\section*{Optimum gap of a phase-change switch}

\subsection*{Problem}

A model radio-frequency switch has a Ge$_2$Sb$_2$Te$_5$ film of thickness $t=$ 100 nm and width $W=$ 10 $\mu$m, which fills a gap of length $L$ between two metal electrodes. In the on state the film in the gap is crystalline with resistivity $\rho$. In the off state it is amorphous with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and its conduction is left out of the model. The following parameters are assumed:
\begin{itemize}
\item crystalline resistivity $\rho=$ 10 $\Omega\,\mu$m;
\item contact resistance times width, for each electrode, $r_c=$ 20 $\Omega\,\mu$m;
\item fringe capacitance per width $c_f=$ 0.05 fF/$\mu$m;
\item amorphous relative permittivity $\varepsilon_r=$ 15.
\end{itemize}
Take $r_c$ and $c_f$ as independent of $L$.

(a) Find the gap that minimises $\tau=R_{\mathrm{on}}C_{\mathrm{off}}$, and the minimum.

(b) Find $R_{\mathrm{on}}$ and $C_{\mathrm{off}}$ at this gap.

(c) An earlier layout was optimised for a film of lower crystalline resistivity, assumed to be $\rho_0=$ 2.5 $\Omega\,\mu$m, with all other parameters equal. By how much does $\tau$ exceed its minimum if the present film is used with the earlier gap?

\subsection*{Solution}

\textbf{Model.} The film and the two contacts are in series. The gap, a parallel-plate capacitor with plate area $Wt$ and spacing $L$, is in parallel with the fringe capacitance. Hence
\begin{equation}
R_{\mathrm{on}}=\frac{1}{W}\left(\frac{\rho L}{t}+2r_c\right),\qquad
C_{\mathrm{off}}=W\left(c_f+\frac{\varepsilon t}{L}\right).
\end{equation}
The width cancels in the product. With $x=L/t$,
\begin{equation}
\tau=\rho\varepsilon+2r_cc_f+\rho c_f x+\frac{2r_c\varepsilon}{x}.
\end{equation}
Completing the square in the last two terms gives
\begin{equation}
\tau=\left(\sqrt{\rho\varepsilon}+\sqrt{2r_cc_f}\right)^2
+\left(\sqrt{\rho c_f x}-\sqrt{\frac{2r_c\varepsilon}{x}}\right)^2 .
\end{equation}
The first square does not depend on $x$. The second is non-negative and vanishes at a single positive $x$, so
\begin{equation}
L_{\mathrm{opt}}=t\sqrt{\frac{2r_c\varepsilon}{\rho c_f}},\qquad
\tau_{\min}=\left(\sqrt{\rho\varepsilon}+\sqrt{2r_cc_f}\right)^2 .
\end{equation}

\textbf{(a)} The permittivity is $\varepsilon=$ 0.133 fF/$\mu$m. The units $\Omega\,$fF cancel under the root:
\begin{equation}
L_{\mathrm{opt}}=(100\ \mathrm{nm})\sqrt{\frac{2\,(20\ \Omega\,\mu\mathrm{m})(0.133\ \mathrm{fF}/\mu\mathrm{m})}{(10\ \Omega\,\mu\mathrm{m})(0.05\ \mathrm{fF}/\mu\mathrm{m})}}
=326\ \mathrm{nm}.
\end{equation}
Since $1\ \Omega\,\mathrm{fF}=1\ \mathrm{fs}$, the two products are $\rho\varepsilon=$ 1.33 fs and $2r_cc_f=$ 2 fs, and
\begin{equation}
\tau_{\min}=\left(\sqrt{1.33\ \mathrm{fs}}+\sqrt{2\ \mathrm{fs}}\right)^2=6.59\ \mathrm{fs}.
\end{equation}

\textbf{(b)} Inserting $L_{\mathrm{opt}}$ in the expressions for the two elements gives
\begin{equation}
R_{\mathrm{on}}=7.26\ \Omega,\qquad C_{\mathrm{off}}=0.907\ \mathrm{fF},
\end{equation}
whose product is again $\tau_{\min}$.

\textbf{(c)} The optimum gap scales as $\rho^{-1/2}$. The present resistivity is four times $\rho_0$, so the earlier gap is $L_0=2L_{\mathrm{opt}}=$ 652 nm. With the present film it gives
\begin{equation}
\tau(L_0)=\left(\frac{\rho L_0}{t}+2r_c\right)\left(c_f+\frac{\varepsilon t}{L_0}\right)=7.40\ \mathrm{fs},
\end{equation}
which exceeds $\tau_{\min}$ by 12.4 per cent. In this model the film of higher crystalline resistivity therefore calls for a gap half as long.

Compared with the earlier film of resistivity $\rho_0=$ 2.5 $\Omega\,\mu$m, the present film with $\rho=$ 10 $\Omega\,\mu$m has its minimum of $\tau$ at a shorter gap and at a higher value. The curves show $\tau$ against $L$ for the two films, with $t=$ 100 nm, $r_c=$ 20 $\Omega\,\mu$m, $c_f=$ 0.05 fF/$\mu$m and $\varepsilon_r=$ 15 held fixed. Vertical lines mark the two optimum gaps, and the rise of the present film's curve from $L_{\mathrm{opt}}$ to $L_0$ is the excess found in (c).

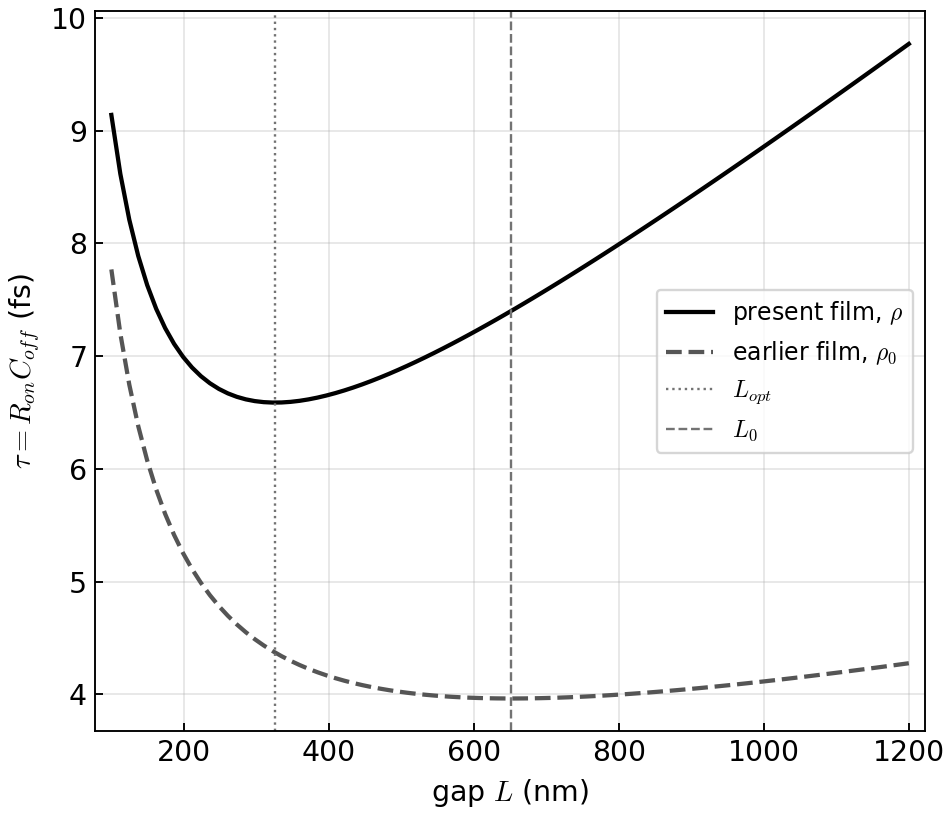

